\section*{Island density under attachment barriers: comments in the margin}

\paragraph{What is to be shown.}
Atoms arrive at flux $F$, diffuse as adatoms, and form compact islands one layer high. A barrier slows the entry of adatoms into an island, but not the formation of the nucleus. Let $i$ be the critical size: a cluster of $i+1$ atoms is stable. At fixed temperature and fixed coverage $\theta$, for $i\ge 2$ and in the limit of small $F$ within the model below, the island density obeys
\begin{equation}
N = c_i\left(\frac{K^{3}F^{2i+1}}{k^{2(i+2)}}\right)^{1/(i+5)}\propto F^{(2i+1)/(i+5)} .
\label{result}
\end{equation}
Here $K$ is the nucleation coefficient, $k$ the attachment coefficient and $c_i$ a pure number. For $i=1$ the power is $F^{1/2}$ with a logarithmic factor, which the second derivation supplies.

\paragraph{Units.}
Lengths are measured in the side of a square surface site. The densities $n$ of adatoms and $N$ of islands are numbers per site, and $F$ is in monolayers per unit time, one monolayer being one atom per site. Then $\theta=Ft$, and $F$, $K$ and $k$ all have the unit of inverse time. The bracket in (\ref{result}) is a pure number, because $3+(2i+1)-2(i+2)=0$.

\paragraph{The premises behind the words.}
\begin{enumerate}
\item The adatom density $n$ is the same everywhere between the islands.
\item An island edge takes up $kn$ adatoms per unit length and time and releases none.
\item Stable islands appear at the rate $Kn^{i+1}$ per site.
\item Islands are circular, start with zero radius, do not move and do not merge.
\item Every deposited atom joins the adatom gas, and none desorbs.
\end{enumerate}
The third premise follows from the Walton relation. Clusters of $i$ atoms in equilibrium with a dilute adatom gas have a density proportional to $n^i$, and each becomes stable when one more adatom joins it, at a rate proportional to $n$. At fixed temperature $K$ and $k$ are constants.

\paragraph{Why all radii grow at the same speed.}
An island of radius $R$ gains $2\pi R\,kn$ atoms per unit time. Each atom adds unit area, so $2\pi R\,\dot R=2\pi R\,kn$, and
\begin{equation}
\dot R = kn .
\label{radius}
\end{equation}
The radius cancels. Two islands born at different times therefore keep a constant difference of radius. This is the point at which attachment control enters the geometry.

\paragraph{Other compact shapes.}
Let the island be a polygon whose edges all advance at the speed $kn$ from a common centre. If its distance from centre to edge is $R$, its perimeter is $pR$ and its area $pR^2/2$, with $p$ fixed by the shape. Each $\pi$ that comes from the circle is then replaced by $p/2$; for a square this is 4. The number $c_i$ changes and the exponent does not.

\section*{First derivation: a problem without parameters}

\paragraph{Closing the equations.}
Let $M_1$ be the sum of the radii and $M_2$ the sum of their squares, both per site. A newborn island has $R=0$ and adds nothing to either sum. With (\ref{radius}),
\begin{equation}
\dot N=Kn^{i+1},\qquad \dot M_1=knN,\qquad \dot M_2=2knM_1 .
\label{moments}
\end{equation}
The total perimeter per site is $2\pi M_1$, so the adatoms obey
\begin{equation}
\dot n=F-2\pi k\,nM_1 ,\qquad n+\pi M_2=Ft .
\label{gas}
\end{equation}
The second relation is conservation of atoms, and it follows from the first by integration. No assumption on the distribution of sizes has been made.

\paragraph{Choosing the scales.}
Write $t=t_*\tau$ and measure each quantity by the size it would reach if the adatoms accumulated freely up to $t_*$:
\begin{equation}
n_*=Ft_*,\qquad R_*=kFt_*^2,\qquad N_*=KF^{i+1}t_*^{i+2}.
\end{equation}
One scale is still free. Fix it by asking that the islands then hold as many atoms as the gas, apart from numerical factors: $N_*R_*^2=n_*$. This gives
\begin{equation}
Kk^2F^{i+2}t_*^{i+5}=1,\qquad
\theta_*=Ft_*=\left(\frac{F^3}{Kk^2}\right)^{1/(i+5)} .
\label{thetastar}
\end{equation}
Since $N_*=K\theta_*^{i+2}/F$, the power of $F$ in $N_*$ is
\begin{equation}
\frac{3(i+2)}{i+5}-1=\frac{2i+1}{i+5},
\end{equation}
while $K$ has the power $1-(i+2)/(i+5)=3/(i+5)$ and $k$ the power $-2(i+2)/(i+5)$. So $N_*$ is the expression in (\ref{result}) without $c_i$.

\paragraph{What remains after scaling.}
With $x=n/n_*$, $\nu=N/N_*$, $m_1=M_1/(N_*R_*)$ and $m_2=M_2/(N_*R_*^2)$, and a prime for $d/d\tau$,
\begin{equation}
x'=1-2\pi xm_1,\quad \nu'=x^{i+1},\quad m_1'=x\nu,\quad m_2'=2xm_1 ,
\label{scaled}
\end{equation}
all starting from zero. No flux is left in these equations. Hence $N=N_*\,\nu(\theta/\theta_*)$, with one function $\nu$ for each $i$.

\paragraph{The step that cannot be skipped.}
Equation (\ref{result}) does not yet follow. At fixed $\theta$ the argument $\theta/\theta_*$ grows without bound as $F\to0$, so one has to show that $\nu$ tends to a finite limit. For $i\ge2$ it does, in three moves.

\emph{Radii.} Let $r(\tau)=\int_0^\tau x\,d\tau'$, the scaled radius of the oldest possible island. Islands born before $\tau=1$ have radii of at least $r(\tau)-r(1)$, and there are $\nu(1)>0$ of them. Since $\pi m_2\le\tau$,
\begin{equation}
r(\tau)\le r(1)+\sqrt{\frac{\tau}{\pi\nu(1)}}\le A\sqrt\tau\qquad(\tau\ge1)
\end{equation}
for some constant $A$.

\emph{Perimeter.} No radius exceeds $r$, so $m_2\le r\,m_1$ and $m_1\ge(\tau-x)/(\pi r)$. Also $x$ is bounded: for $\tau\ge1$ one has $x'\le1-2\pi m_1(1)\,x$, with $m_1(1)>0$. Once $\tau$ is so large that $x\le\tau/2$, it follows that $m_1\ge\sqrt\tau/(2\pi A)$.

\emph{Adatoms.} Therefore $x'\le1-x\sqrt\tau/A$ at late times. Compare $x$ with $g=B/\sqrt\tau$, where $B\ge2A$. For $\tau^{3/2}\ge A$,
\begin{equation}
g'=-\frac{B}{2\tau^{3/2}}\ge-\frac{B}{2A}\ge1-\frac BA=1-\frac{g\sqrt\tau}{A}.
\end{equation}
If $B$ is also chosen large enough that $g\ge x$ at the start of this late period, $x$ stays below $g$. Then $\nu'\le B^{i+1}\tau^{-(i+1)/2}$, and the integral of the right side to infinity converges for $i\ge2$. The increasing function $\nu$ has a finite positive limit $\nu_\infty$, and (\ref{result}) holds with $c_i=\nu_\infty$.

\section*{Second derivation: two stages, integrated in closed form}

\paragraph{A different closure.}
Now give all islands the same radius at each instant, and let their number and the coverage determine it. If the islands cover the fraction $s$, then $\pi NR^2=s$, and the perimeter per site is
\begin{equation}
2\pi NR=2\sqrt{\pi Ns}.
\end{equation}
Divide the deposition into two stages. In the first all atoms stay in the gas. In the second all of the deposit is in the islands, $s=\theta$, and capture balances arrival:
\begin{equation}
n=\theta\quad\text{(first)},\qquad
n=\frac{F}{2k\sqrt{\pi N\theta}}\quad\text{(second)}.
\label{stages}
\end{equation}
The switch occurs at the coverage $\theta_\times$ where the two values of $n$ agree.

\paragraph{First stage.}
Because $dN/d\theta=(K/F)n^{i+1}$, integration from the bare surface gives
\begin{equation}
N=\frac{K\theta^{i+2}}{(i+2)F}.
\end{equation}
Call its value at the switch $N_\times$. Equality in (\ref{stages}) means $4\pi k^2N_\times\theta_\times^3=F^2$, and so
\begin{equation}
\theta_\times=\left(\frac{(i+2)F^3}{4\pi Kk^2}\right)^{1/(i+5)},\qquad
N_\times=\frac{K\theta_\times^{i+2}}{(i+2)F}.
\label{switch}
\end{equation}

\paragraph{Second stage.}
Set $y=N/N_\times$ and $z=\theta/\theta_\times$. The second density in (\ref{stages}) becomes $n=\theta_\times(yz)^{-1/2}$, and the nucleation law reads
\begin{equation}
\frac{dy}{dz}=(i+2)(yz)^{-(i+1)/2},\qquad y(1)=1 .
\label{ode}
\end{equation}
The variables separate. Multiply by $y^{(i+1)/2}$ and integrate from 1 to $z$; for $i\ge2$
\begin{equation}
y^{(i+3)/2}=1+\frac{(i+2)(i+3)}{i-1}\left(1-z^{-(i-1)/2}\right).
\label{closed}
\end{equation}
As $F\to0$ at fixed $\theta$, $z\to\infty$. Since $(i-1)+(i+2)(i+3)=(i+1)(i+5)$,
\begin{equation}
N\to N_\times\left[\frac{(i+1)(i+5)}{i-1}\right]^{2/(i+3)} .
\label{limit}
\end{equation}
The bracket contains no flux, so $N$ inherits the power of $F$ in $N_\times$, which by (\ref{switch}) is $3(i+2)/(i+5)-1=(2i+1)/(i+5)$. This is (\ref{result}) again, with the coefficient of this model,
\begin{equation}
c_i=\frac{1}{i+2}\left(\frac{i+2}{4\pi}\right)^{(i+2)/(i+5)}\left[\frac{(i+1)(i+5)}{i-1}\right]^{2/(i+3)} .
\end{equation}

\paragraph{Why the exponent is not $2i/(i+3)$ for $i\ge2$.}
In the second stage the nucleation law can be written
\begin{equation}
N^{(i+1)/2}\,dN=\frac{K}{(2\sqrt\pi\,k)^{i+1}}\,F^{i}\,\theta^{-(i+1)/2}\,d\theta .
\end{equation}
If the final nucleation rate is spread over the whole coverage interval, the left side counts as $N^{(i+3)/2}$, the right side as $F^i$, and $N\propto F^{2i/(i+3)}$ results. But for $i\ge2$ the integral over $\theta$ is governed by its lower limit $\theta_\times$, and this limit moves with the flux as $F^{3/(i+5)}$. The right side then scales with the power
\begin{equation}
i-\frac{i-1}{2}\,\frac{3}{i+5}=\frac{(2i+1)(i+3)}{2(i+5)},
\end{equation}
and multiplication by $2/(i+3)$ restores $(2i+1)/(i+5)$. The two exponents differ by
\begin{equation}
\frac{2i}{i+3}-\frac{2i+1}{i+5}=\frac{3(i-1)}{(i+3)(i+5)},
\end{equation}
which vanishes at $i=1$.

\paragraph{The case $i=1$.}
Equation (\ref{ode}) is then $y\,dy=3\,dz/z$, and
\begin{equation}
N=N_\times\sqrt{1+6\ln(\theta/\theta_\times)},\qquad N_\times\propto F^{1/2}.
\end{equation}
Nucleation does not stop here. At fixed coverage $\theta_\times\propto F^{1/2}$, so the local exponent is
\begin{equation}
\frac{d\ln N}{d\ln F}=\frac12-\frac{3}{2\left[1+6\ln(\theta/\theta_\times)\right]} ,
\end{equation}
which approaches $1/2$ from below as $F\to0$.

\paragraph{When the islands are born.}
For $i=2$ the limiting value is $y=21^{2/5}$. Half of it is reached, by (\ref{closed}), at $\theta=$ 1.34 $\theta_\times$. The final density records the conditions near the switch, which is why the coverage drops out of (\ref{result}).

Does the island density settle once the switch is past? The figure shows $N/N_\times$ in the second stage against $\theta/\theta_\times$, from (\ref{closed}) for $i=2$ and $i=3$ and from the logarithmic law for $i=1$. The curves for $i=2$ and $i=3$ rise steeply just after the switch and then level off, the former towards its limit of 3.38, while the curve for $i=1$ keeps climbing.

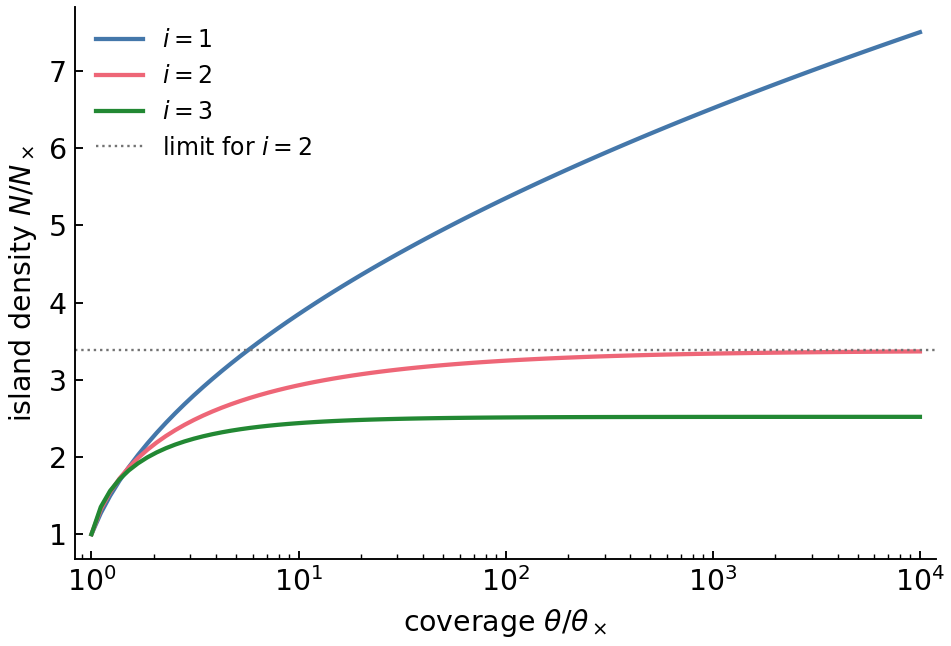

\section*{A model of Ge islands on As-terminated Si(001)}

\paragraph{Numbers for two fluxes.}
Take $i=2$ and the following assumed parameters: 7 sites per nm$^2$, $K=$ 10 ns$^{-1}$ and $k=$ 0.01 ns$^{-1}$. They define a model of Ge islands on this surface, and the densities below are the model's. The coverage is 0.1 monolayer. Equations (\ref{switch}) and (\ref{closed}) give:

\begin{center}
\begin{tabular}{lcc}
flux (monolayers per second) & 0.01 & 0.1\\
$\theta_\times$ (millionths of a monolayer) & 44.0 & 118\\
deposited atoms per island at the switch & 47.0 & 24.4\\
final density ($\mu$m$^{-2}$) & 22.0 & 113
\end{tabular}
\end{center}

The logarithmic slope between the columns is 0.7120. It lies within one hundredth of $5/7=$ 0.7143, the value of $(2i+1)/(i+5)$. 

\paragraph{Is the adatom density uniform?}
This can be tested with an assumed diffusion coefficient $D=$ 10 ns$^{-1}$, in site areas per unit time. Put one island of radius $R$ at the centre of a round cell of radius $L$ with no flow through its rim, and let it collect the atoms deposited on the ring around it. The steady diffusion equation gives
\begin{equation}
\frac{dn}{dr}=\frac{F(L^2-r^2)}{2Dr},\qquad k\,n(R)=\frac{F(L^2-R^2)}{2R}.
\end{equation}
Integration from $R$ to $L$ and division by $n(R)$ yield
\begin{equation}
\frac{n(L)-n(R)}{n(R)}=\frac{kR}{D}\left[\frac{L^2\ln(L/R)}{L^2-R^2}-\frac12\right].
\end{equation}
With $R^2/L^2=\theta$ and $\pi NR^2=\theta$, the ratio at the final coverage is 0.079 at the lower flux and 0.035 at the higher one. Both are below one tenth. The ratio contains $kR/D$, so a strong barrier, meaning a small $k$, makes the density more even at given $R$.

\paragraph{How the barrier sets the density.}
Let $k=k_0\exp(-E/k_{\mathrm B}T)$ with an attachment barrier $E$, and let $K$ not depend on $E$. Equation (\ref{result}) then gives
\begin{equation}
N\propto\exp\left[\frac{2(i+2)}{i+5}\,\frac{E}{k_{\mathrm B}T}\right].
\end{equation}
For $i=2$, a barrier higher by $k_{\mathrm B}T\ln2$ halves $k$ and multiplies the density by $2^{8/7}=$ 2.21. Slower capture leaves more adatoms in the gas, and these nucleate more islands before the total perimeter is long enough to absorb the deposit.

\section*{What each route assumes}

\paragraph{Common ground.}
Both routes use a uniform adatom density, capture proportional to perimeter, irreversible attachment, the nucleation rate $Kn^{i+1}$ with constant $K$, and compact islands that neither merge nor lose atoms. Both take the limit $\theta_\times\ll\theta$ or, equivalently for the scaling, $\theta_*\ll\theta$.

\paragraph{The first route.}
It follows every island from its own birth and assumes nothing about the distribution of radii or about a balance between arrival and capture. Its conclusion rests on the scaled equations (\ref{scaled}) and on the bound that makes $\nu$ converge. It proves that $c_i$ exists without giving its value.

\paragraph{The second route.}
It adds two assumptions: equal radii at each instant, and a sharp switch from free accumulation to complete capture. In return it gives the density in closed form at finite coverage, a value of $c_i$, and the logarithm at $i=1$. Equal radii overstate the perimeter for a given $N$ and given covered area, since the Cauchy--Schwarz inequality gives $M_1^2\le NM_2$. The coefficient therefore belongs to this closure, while the exponent agrees with that of the first route.